# Four recorded depths and the best impact energy

**Student:** I want the sharpest profile of a boron delta layer in silicon, sputtered with O₂⁺ between 150 eV and 1000 eV. A lower energy means less mixing. Why not take the lowest energy on the dial?

**Lecturer:** Because a second broadening may grow as the energy falls. Suppose the crater floor roughens more at low energy. Then the two trends compete, and we can find the best compromise in a model with four outcomes.

**Student:** Four outcomes for a whole depth profile?

**Lecturer:** Two for mixing times two for roughness. All boron starts in one plane at depth $z_0$. Mixing moves half the atoms deeper by $m$ and half shallower by $m$, so an atom sits at $z_0+sm$ with $s=\pm1$. The crater floor has two terraces of equal area. When the average eroded depth is $d$, their floors lie at $d+tr$ with $t=\pm1$. Both terraces sink at the same rate, and $z_0$ is larger than $m+r$. An atom leaves when the floor of its terrace reaches it, and every atom is detected with the same probability.

**Student:** And the instrument records the average depth $d$, not the atom's own depth.

**Lecturer:** Yes. Setting $d+tr=z_0+sm$ gives

$$d=z_0+sm-tr .$$

If $s$ and $t$ are independent, the four recorded depths $z_0\pm m\pm r$ are equally probable. Their mean is $z_0$, and their variance is

$$S=\tfrac14\left[2(m+r)^2+2(m-r)^2\right]=m^2+r^2 .$$

By "width" I mean the standard deviation $\sigma=\sqrt S$. The quadrature sum is thus a result of the model.

## Putting in the energy

**Student:** So far nothing depends on energy.

**Lecturer:** Let $E$ be the kinetic energy of the whole O₂⁺ ion at impact, and let $x=E/E_0$ with the reference $E_0=$ 1000 eV. I assume two power laws,

$$m=A\,x^{1/2},\qquad r=B\,x^{-1},$$

with assumed coefficients $A=$ 2 nm and $B=$ 0.3 nm. The exponents are assumed as well. The numbers that follow therefore belong to this model, not to a measured boron layer.

**Student:** Why unequal exponents? Two square roots would be simpler.

**Lecturer:** Equal exponents would hide the point you are about to argue about. We have to minimise

$$S(x)=A^2x+\frac{B^2}{x^2}.$$

**Student:** Then I say the minimum is where the two terms are equal. Below that energy roughness dominates, above it mixing dominates.

**Lecturer:** The second sentence is right, but does the first follow from it? Let us test it without calculus. Compare two energies $x$ and $y$:

$$S(x)-S(y)=(x-y)\left[A^2-B^2\,\frac{x+y}{x^2y^2}\right].$$

Suppose $y$ is the minimum. If the bracket were nonzero at $x=y$, it would keep its sign close to $y$, while $x-y$ changes sign there. One side of $y$ would then give a smaller variance. So the bracket must vanish at $x=y$:

$$A^2=\frac{2B^2}{y^3}\quad\Longrightarrow\quad x_*=\left(\frac{2B^2}{A^2}\right)^{1/3}.$$

**Student:** That shows where a minimum could be. It doesn't show that there is one.

**Lecturer:** Fair. Measure energy from the candidate, $x=x_*\tau$, and write $\beta=B^2/x_*^2$ for the roughness variance there. The condition on $x_*$ says $A^2x_*=2\beta$. Hence

$$S=\beta\left(2\tau+\frac1{\tau^2}\right),\qquad S-3\beta=\beta\,\frac{(\tau-1)^2(2\tau+1)}{\tau^2}.$$

The right-hand side is positive for every positive $\tau$ except $\tau=1$, where it is zero. The candidate is the one global minimum, and the least variance is $3\beta$. Two of the three parts are mixing and one is roughness.

**Student:** So the variances stand at 2 to 1, not 1 to 1. How much would my rule have cost?

**Lecturer:** Your terms are equal at $x_c=(B^2/A^2)^{1/3}$, which is 282 eV. The minimum is at 356 eV. At your energy the width is 1.50 nm instead of 1.46 nm, an excess of 2.87 percent.

Variance is plotted here against impact energy, with $A=$ 2 nm and $B=$ 0.3 nm held fixed. The mixing and roughness terms cross at your energy, but their sum $S$ is still falling there as the energy rises. It reaches its minimum farther to the right, where the mixing term is twice the roughness term.

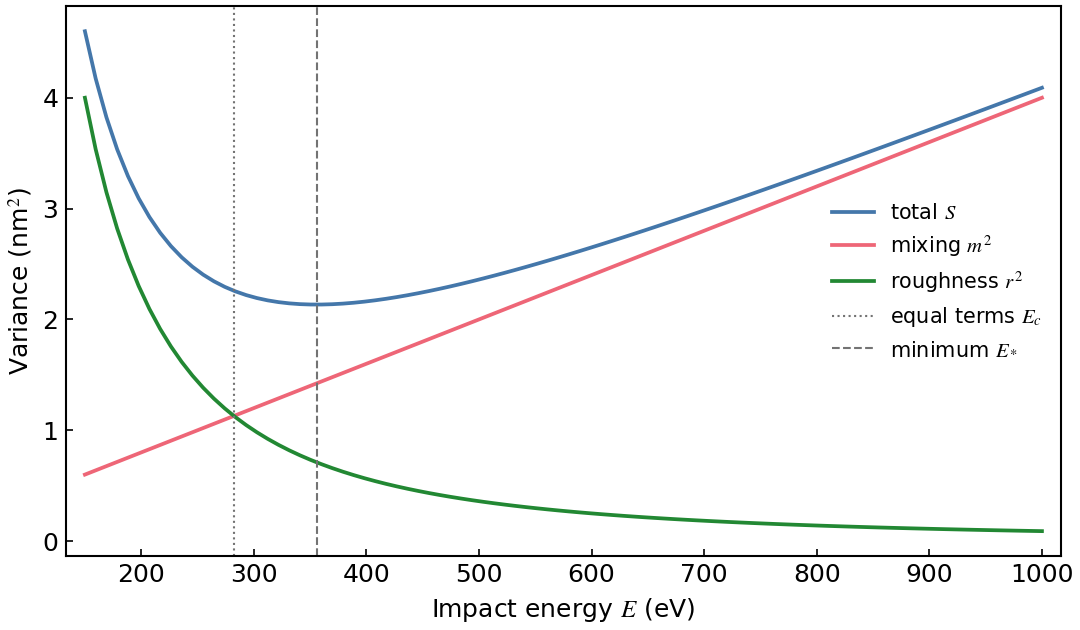

| Impact energy (eV) | $m$ (nm) | $r$ (nm) | $\sigma$ (nm) |
|---:|---:|---:|---:|
| 150 | 0.775 | 2 | 2.14 |
| 282 | 1.06 | 1.06 | 1.50 |
| 356 | 1.19 | 0.843 | 1.46 |
| 1000 | 2 | 0.3 | 2.02 |

**Student:** Can I see the least width in the four depths themselves?

**Lecturer:** At the optimum they lie at $\pm$2.04 nm and $\pm$0.349 nm from $z_0$. The root mean square of those four offsets is the 1.46 nm in the table.

## The general statement

**Student:** You chose the exponents. Perhaps 2 to 1 is an accident of that choice.

**Lecturer:** It is set by that choice, and we can see how. Take $m=Ax^p$ and $r=Bx^{-q}$ with $A,B,p,q$ all positive. Then

$$S=A^2x^{2p}+B^2x^{-2q},\qquad x\frac{dS}{dx}=2p\,m^2-2q\,r^2 .$$

Setting the slope to zero gives

$$\frac{m^2}{r^2}=\frac qp,\qquad E_*=E_0\left(\frac{qB^2}{pA^2}\right)^{1/(2p+2q)} .$$

**Student:** The larger exponent belongs to roughness, yet roughness has the smaller share. That looks upside down.

**Lecturer:** Raise the energy by a small fraction $\epsilon$. To first order, the mixing variance grows by $2p\epsilon m^2$ and the roughness variance falls by $2q\epsilon r^2$. At the optimum these changes cancel. A term that responds more steeply needs less variance to balance the other.

**Student:** And is this again a minimum, not a maximum?

**Lecturer:** Use $u=\ln x$. Then

$$\frac{d^2S}{du^2}=4p^2m^2+4q^2r^2>0 .$$

The variance is strictly convex in $u$, so its stationary point is the one global minimum. Now put the small model beside the general result:

| Quantity | General $p,q$ | Model, $p=\tfrac12$, $q=1$ |
|---|---|---|
| $E_*/E_0$ | $\left(qB^2/(pA^2)\right)^{1/(2p+2q)}$ | $(2B^2/A^2)^{1/3}$ |
| $m^2/r^2$ at $E_*$ | $q/p$ | $2$ |
| Least variance | $(1+p/q)\,A^2x_*^{2p}$ | $\tfrac32A^2x_*$ |
| $E_*/E_c$ | $(q/p)^{1/(2p+2q)}$ | $2^{1/3}$ |

Here $E_c$ is the energy of equal variances. Each entry on the right follows from its neighbour by inserting the exponents. Your rule of equal terms gives the optimum when $p=q$.

## Three objections

**Student:** O₂⁺ splits when it hits the surface. Shouldn't I use the energy per oxygen atom?

**Lecturer:** You may. The two atoms have equal mass and arrive with equal velocity, so each carries $E/2$. Rewriting the power laws in $E/2$ changes the coefficients but not the exponents. The optimum is then quoted as 178 eV per atom. It is the same beam setting, with the same variance ratio.

**Student:** Second objection. My dial has end stops. What if the formula sends me past one?

**Lecturer:** By convexity, $S$ falls towards $E_*$ from either side. If $E_*$ lies outside the allowed interval, the best permitted energy is the nearer end. In our model, with $A$ fixed, the optimum is inside the interval when

$$A\sqrt{\frac{x_{\min}^3}{2}}<B<\frac{A}{\sqrt2},\qquad x_{\min}=\frac{E_{\min}}{E_0},$$

where $E_{\min}=$ 150 eV. That means $B$ between 0.0822 nm and 1.41 nm. The assumed $B$ lies between these limits.

**Student:** Third, and this one worries me. You let mixing know nothing about the terraces. What if the atoms under the deeper terrace are pushed deeper more often?

**Lecturer:** Then the premise of independence has gone, and the result changes. Let $c$ be the mean of $st$, with $-1<c<1$, while each sign of $s$ and of $t$ keeps probability one half. The two combinations with $s=t$ each have probability $(1+c)/4$, and the other two each have $(1-c)/4$. The variance becomes

$$S=\frac{1+c}{2}(m-r)^2+\frac{1-c}{2}(m+r)^2=m^2+r^2-2c\,mr .$$

**Student:** So a positive $c$ makes the profile narrower at a given energy?

**Lecturer:** Yes, since $mr$ is positive. The deeper atom is met by the deeper floor, and the two offsets partly cancel. For our exponents, write $y=r/m=(B/A)x^{-3/2}$. Then

$$\frac{dS}{dx}=A^2\left(1+cy-2y^2\right),\qquad y_*=\frac{c+\sqrt{c^2+8}}4 .$$

The slope is negative for $y>y_*$ and positive for $y<y_*$. Since $y$ falls as $x$ rises, this is a minimum. With an assumed $c=$ 0.5, the optimum moves from 356 eV to 316 eV, and the variance ratio $m^2/r^2=1/y_*^2$ moves from 2 to 1.41. For $c=0$ we recover $y_*^2=\tfrac12$, the ratio 2 to 1.

**Student:** And if the original boron plane has a thickness of its own?

**Lecturer:** If its spread is independent of $s$ and $t$ and does not depend on energy, it adds a constant to $S$. The total width grows, but the slope $dS/dx$ is unchanged, and so is $E_*$. The ratio $q$ to $p$ still compares mixing with roughness alone.

**Student:** Then my corrected rule is this: for independent broadenings with these power laws, I don't look for equal variances. I look for equal products, exponent times variance.

**Lecturer:** That is the condition $p\,m^2=q\,r^2$. In the four-outcome model it reads $\tfrac12m^2=r^2$, and it puts the beam at 356 eV.